# Breakthrough pressure of a Cassie state on a pillar array

In a Cassie state a liquid rests on the tops of pillars and spans the gas between them. Let the pillars be vertical cylinders of diameter $d$ that cover the fraction $f$ of the floor, let their advancing contact angle be $\theta_a>\pi/2$, and let the liquid have surface tension $\gamma$. If the excess pressure of the liquid over the gas is more than

$$\Delta p_c=-\frac{4\gamma f\cos\theta_a}{d\,(1-f)},\tag{1}$$

a suspended meniscus cannot stay at rest. It slides down the pillar walls, provided that it has not touched the floor first.

**1. At "pillars": the premises.**

- The pillars are identical, rigid and separate, with height $H$, flat tops and sharp edges. One stands in each cell of an infinite periodic lattice. With cell area $A$, the area fraction is $f=\pi (d/2)^2/A$.
- The liquid does not react with the solid, and $\gamma$ is constant. The model contains no gravity, no line tension and no forces between surfaces at a distance.
- Liquid and gas have uniform pressures $p_l$ and $p_g$, and the excess pressure is $\Delta p=p_l-p_g$. The gas is vented to a reservoir, except in comment 10.
- The meniscus has the period of the lattice and is a smooth graph $z=h(x,y)$. The $z$ axis points up, the tops lie at $z=0$ and the floor at $z=-H$. Within one cell the graph covers the region $\Omega$ outside the pillar, of area $A(1-f)$.
- Contact angles are measured through the liquid. On a smooth face a contact line rests while its angle lies between the receding value $\theta_r$ and the advancing value $\theta_a$. These values are uniform over the solid, and $\pi/2<\theta_a<\pi$.

**2. At "excess pressure": the sign of the curvature.**

The liquid lies above the meniscus, so the unit normal pointing out of it is

$$\mathbf n=\frac{(\partial_xh,\ \partial_yh,\ -1)}{\sqrt{1+|\nabla h|^2}}.$$

The Young–Laplace law for an interface at rest reads $\Delta p=\gamma\,\nabla\cdot\mathbf n$. Since $\mathbf n$ does not depend on $z$, its horizontal part $\mathbf T$ carries the whole divergence:

$$\Delta p=\gamma\,\nabla\cdot\mathbf T,\qquad \mathbf T=\frac{\nabla h}{\sqrt{1+|\nabla h|^2}}.\tag{2}$$

No small slope has been assumed. For a spherical bowl, $h=-\sqrt{R^2-x^2-y^2}$, one finds $\mathbf T=(x,y)/R$ and $\Delta p=2\gamma/R$. A positive excess pressure thus belongs to a meniscus that bulges downward.

**3. At "advancing contact angle": what holds the line on the edge.**

Let $\theta$ be the local angle between the meniscus and the vertical side wall, or the upward continuation of that wall if the line sits on the edge. The outward normal of the wall is the radial unit vector $\mathbf e_r$. The cosine of a contact angle is the scalar product of the outward normals of liquid and solid, so

$$\cos\theta=\mathbf n\cdot\mathbf e_r=\mathbf T\cdot\mathbf e_r\qquad\text{at } r=d/2.\tag{3}$$

A flat meniscus has $\theta=\pi/2$. One that falls away from the pillar has $\theta>\pi/2$.

At the edge the solid surface turns through a right angle, so the same meniscus makes the angle $\theta+\pi/2$ with the top face. The line advances down the side if $\theta>\theta_a$, and it retreats across the top if $\theta+\pi/2<\theta_r$. Neither happens for $\pi/2\le\theta\le\theta_a$. This is Gibbs's edge condition: the line stays pinned while its angle adjusts to the pressure.

On the edge and on the wall alike, rest requires $\theta\le\theta_a$. Because the cosine decreases between $0$ and $\pi$, this means

$$-\cos\theta\le-\cos\theta_a\tag{4}$$

at every point of the line.

**4. At the factor $f/(1-f)$: why the shape of the meniscus drops out.**

Integrate (2) over $\Omega$. The left side is constant, and the divergence theorem turns the right side into a boundary integral:

$$\Delta p\,A(1-f)=\gamma\oint_{\partial\Omega}\mathbf T\cdot\boldsymbol\nu\,dl.$$

Here $\boldsymbol\nu$ is the horizontal unit normal pointing out of $\Omega$. On opposite sides of the cell, $\mathbf T$ is the same by periodicity while $\boldsymbol\nu$ is reversed, so these sides cancel in pairs. On the circle around the pillar, $\boldsymbol\nu=-\mathbf e_r$, and (3) gives $\mathbf T\cdot\boldsymbol\nu=-\cos\theta$. With $\langle\ \rangle$ denoting the average over the azimuth,

$$\Delta p\,A(1-f)=-\gamma\,\pi d\,\langle\cos\theta\rangle.\tag{5}$$

This is the vertical force balance of one cell. The left side is the downward force of the pressure on the meniscus; the factor $1-f$ appears because the load on the top face is borne by the solid. The right side is the upward pull of the wall. A contact line that undulates in height still projects onto the same circle, so (5) holds for it too.

Substituting $A=\pi d^2/(4f)$ gives

$$\Delta p=-\frac{4\gamma f\,\langle\cos\theta\rangle}{d\,(1-f)}.\tag{6}$$

**5. At "more than": from a balance to a threshold.**

Averaging (4) around the pillar and inserting the result in (6) gives

$$\Delta p\le-\frac{4\gamma f\cos\theta_a}{d\,(1-f)}=\Delta p_c$$

for every suspended meniscus at rest. Above $\Delta p_c$ there is therefore no such meniscus, which proves the threshold (1). The condition $\theta_a>\pi/2$ makes $\Delta p_c$ positive.

Equality requires $\theta=\theta_a$ along the whole line. A lattice cell lacks rotational symmetry, so $\theta$ may vary around the edge. If one arc reaches $\theta_a$ while the rest has smaller angles, (6) shows that the pressure is still below $\Delta p_c$. The first local departure from the edge and the sliding of the whole line are thus distinct events. Equation (1) is an upper bound for the first, and it is the pressure of any resting meniscus that meets the wall at $\theta_a$ all round.

**6. At "slides": why nothing stops the descent.**

By (4) and (5), the greatest pull that the wall can supply at rest is $-\gamma\pi d\cos\theta_a$. For $\Delta p>\Delta p_c$ the load exceeds it by $A(1-f)(\Delta p-\Delta p_c)$. This surplus does not contain the depth of the line, because a vertical cylinder has the same perimeter and leaves the same open area at every height. No lower position can restore the balance.

For a wall without hysteresis, an energy argument gives the same threshold. Young's equation then reads $\gamma_{sl}-\gamma_{sg}=-\gamma\cos\theta_a$, where $\gamma_{sl}$ and $\gamma_{sg}$ are the solid–liquid and solid–gas interfacial energies. Lower the meniscus rigidly by a distance $\ell$. Its own area is unchanged, a wall area $\pi d\,\ell$ is wetted, and the pressure does the work $\Delta p\,A(1-f)\ell$. The free energy of the cell, including the pressure reservoirs, changes by

$$\Delta G=-\gamma\cos\theta_a\,\pi d\,\ell-\Delta p\,A(1-f)\,\ell=A(1-f)(\Delta p_c-\Delta p)\,\ell.$$

This is linear in $\ell$, and its slope changes sign at $\Delta p_c$.

**7. At the length $d(1-f)/f$: it is not the gap.**

Equation (1) can be written as $\Delta p_c=-4\gamma\cos\theta_a/D$, with

$$D=\frac{d(1-f)}{f}=\frac{A(1-f)}{\pi d/4}.$$

The controlling length is four times the open area divided by the wetted perimeter. Lattices with equal $d$ and $f$ therefore share the same bound, and halving all lateral dimensions doubles it.

For a square lattice of pitch $L$, the narrowest gap is $w=L-d$. A slit of that width has open area $w$ and two contact lines per unit length, so the same vertical force balance gives it the threshold $\Delta p_s=-2\gamma\cos\theta_a/w$. With $\xi=d/L$ and $A=L^2$,

$$\frac{\Delta p_c}{\Delta p_s}=\frac{2\pi\xi(1-\xi)}{4-\pi\xi^2}.\tag{7}$$

The denominator exceeds the numerator by $4-\pi+\pi(1-\xi)^2$, which is positive. The array yields at a lower pressure than a slit as wide as its narrowest gap.

**8. At "suspended meniscus": a cell in which the shape can be found.**

The clearance above the floor depends on $h$ itself. For this purpose add one premise: replace the lattice cell by a circular cell of equal area, with an axisymmetric meniscus of zero slope at its rim. The pillar radius is $a=d/2$, and the cell radius is $b=a/\sqrt f$. Equation (2) becomes

$$\frac1r\frac{d}{dr}\,(rT_r)=\frac{\Delta p}{\gamma}.$$

Integrating from the rim, where $T_r=0$, gives

$$T_r=-\frac{\Delta p}{2\gamma}\,\frac{b^2-r^2}{r}.$$

Write $c=-\cos\theta$. At $r=a$, condition (3) requires $T_r=-c$, so

$$\Delta p=\frac{2\gamma a\,c}{b^2-a^2}=\frac{4\gamma f c}{d\,(1-f)},\tag{8}$$

in agreement with (6). Eliminating $\Delta p$ and solving the definition of $\mathbf T$ for the slope gives

$$s(r)\equiv-T_r=c\,\frac{a\,(b^2-r^2)}{r\,(b^2-a^2)},\qquad \frac{dh}{dr}=-\frac{s}{\sqrt{1-s^2}}.\tag{9}$$

The function $s$ falls from $c$ at the pillar to zero at the rim. Since $c<1$, the slope is finite everywhere, and a solution exists for every $\theta$ from $\pi/2$ to $\theta_a$. In this cell the bound is attained: given enough clearance, the line stays pinned up to $\Delta p_c$ and then leaves the edge all round at once.

**9. At "touched the floor first": the competing limit.**

In the circular cell the lowest point of the meniscus is at the rim. By (9), it lies below the contact line by the sag

$$\delta=\int_a^b\frac{s\,dr}{\sqrt{1-s^2}}.\tag{10}$$

Because $0\le s\le c$, the square root lies between $\sin\theta$ and $1$. Hence

$$\delta_0\le\delta\le\frac{\delta_0}{\sin\theta},\tag{11}$$

where

$$\delta_0=\int_a^b s\,dr=\frac{ca}{b^2-a^2}\left[b^2\ln\frac ba-\frac{b^2-a^2}{2}\right]=\frac{cd}{4}\left[\frac{\ln(1/f)}{1-f}-1\right].$$

The integrand of (10) increases with $c$, so the sag grows with pressure up to its value $\delta_c$ at $\theta=\theta_a$. If $H>\delta_c$, depinning comes first and (1) is the breakthrough pressure. If $H<\delta_c$, the still pinned meniscus reaches the floor at a lower pressure $\Delta p_t$, fixed by (8) and $\delta=H$.

Eliminating $c$ with (8) gives $\delta_0=\Delta p\,d^2\,[\ln(1/f)-1+f]/(16\gamma f)$. At contact $\delta_0\le H$, and therefore

$$\Delta p_t\le\frac{16\gamma fH}{d^2\,[\ln(1/f)-1+f]}.$$

This bound contains the pillar height and no contact angle, whereas (1) contains the contact angle and no height.

**10. At "over the gas": if the gas cannot escape.**

Equation (1) concerns a pressure difference. Suppose that the gas is ideal, isothermal and insoluble, and that it was sealed in at pressure $p_0$ under a flat meniscus at $z=0$. Let $\bar u$ be the average of $-h$ over $\Omega$. The gas volume per cell is $A(1-f)(H-\bar u)$, so Boyle's law gives $p_g=p_0H/(H-\bar u)$. A meniscus that meets the wall at $\theta_a$ all round and is clear of the floor then requires

$$p_l-p_0=\Delta p_c+p_0\,\frac{\bar u}{H-\bar u}.\tag{12}$$

The right side increases with depth. Under a sealed cell's compression, each further descent needs a higher liquid pressure, so the unchecked slide of comment 6 depends on the venting premise.

**11. Numerical illustration: dilute HF on hydrophobic carbon pillars.**

Take a square array with $d$ = 30 nm, $L$ = 90 nm and $H$ = 300 nm. Represent the dilute HF by a model liquid with an assumed surface tension of 0.07 N/m, and the carbon by an inert model solid with an assumed advancing angle of 110°. The results belong to this model.

The area fraction is $f$ = 0.0873, the controlling length is $D$ = 314 nm, and $-\cos\theta_a$ = 0.342. Each pillar can supply a pull of at most 2.26 × 10⁻⁹ N. Equation (1) gives

$\Delta p_c$ = **305 kPa**.

A slit as wide as the narrowest gap, 60 nm, would hold up to 798 kPa. The ratio (7) is 0.382.

The circular cell has radius $b$ = 50.8 nm. At $\theta=\theta_a$, the bounds (11) place the sag between 4.29 nm and 4.56 nm, and the integral (10) gives $\delta_c$ = 4.39 nm. This is less than a tenth of the pillar height, so in this cell depinning precedes contact with the floor.

At an excess pressure of 150 kPa, equation (8) gives $\theta$ = 99.7°. That is below the advancing angle, so the acid stays suspended and the floor stays dry. If the gas is sealed in at 100 kPa, equation (12) requires $p_l-p_0$ = 405 kPa to bring the meniscus to a mean depth of $H/2$. If the gas is vented, any excess pressure above 305 kPa drives the acid down to the floor.

How far apart may the pillars stand before the acid breaks through? The plot shows $\Delta p_c$ of the vented square array against the pitch $L$, at fixed $d$ = 30 nm, $\gamma$ = 0.07 N/m and $\theta_a$ = 110°, together with the threshold $\Delta p_s$ of a slit as wide as the narrowest gap. The array lies below the slit at every pitch, and its threshold falls to the applied 150 kPa at $L$ = 125 nm, beyond which no suspended meniscus can rest at this pressure.

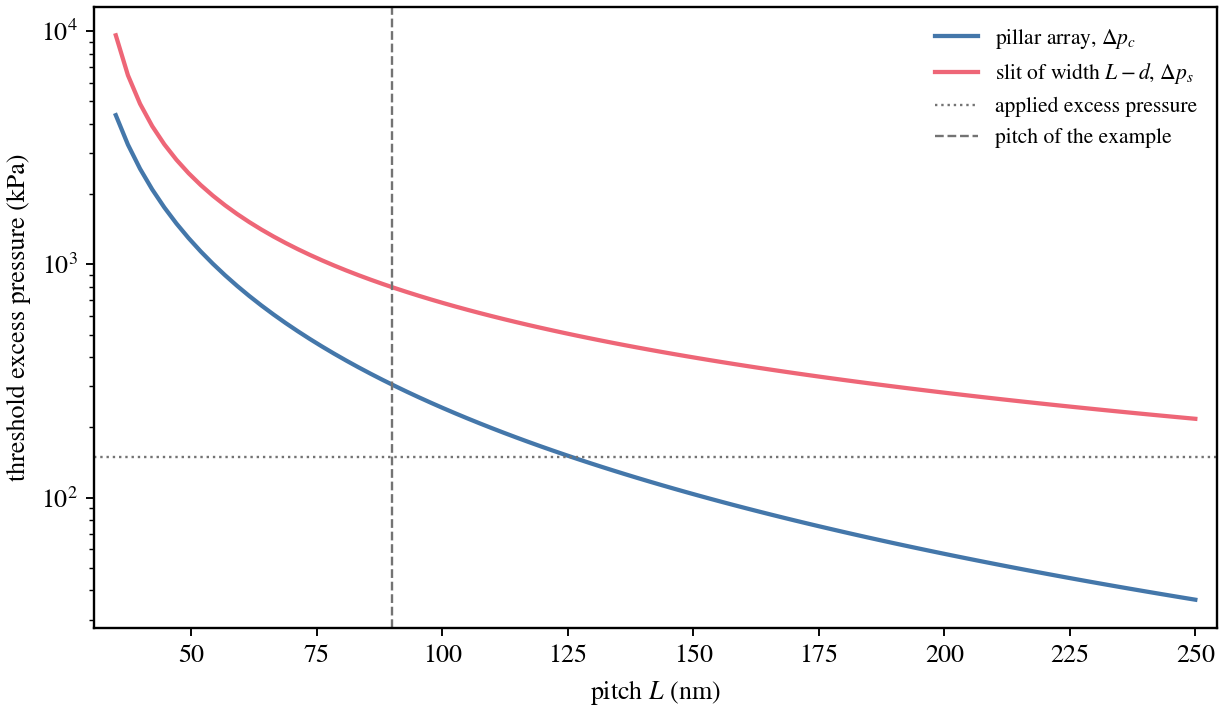

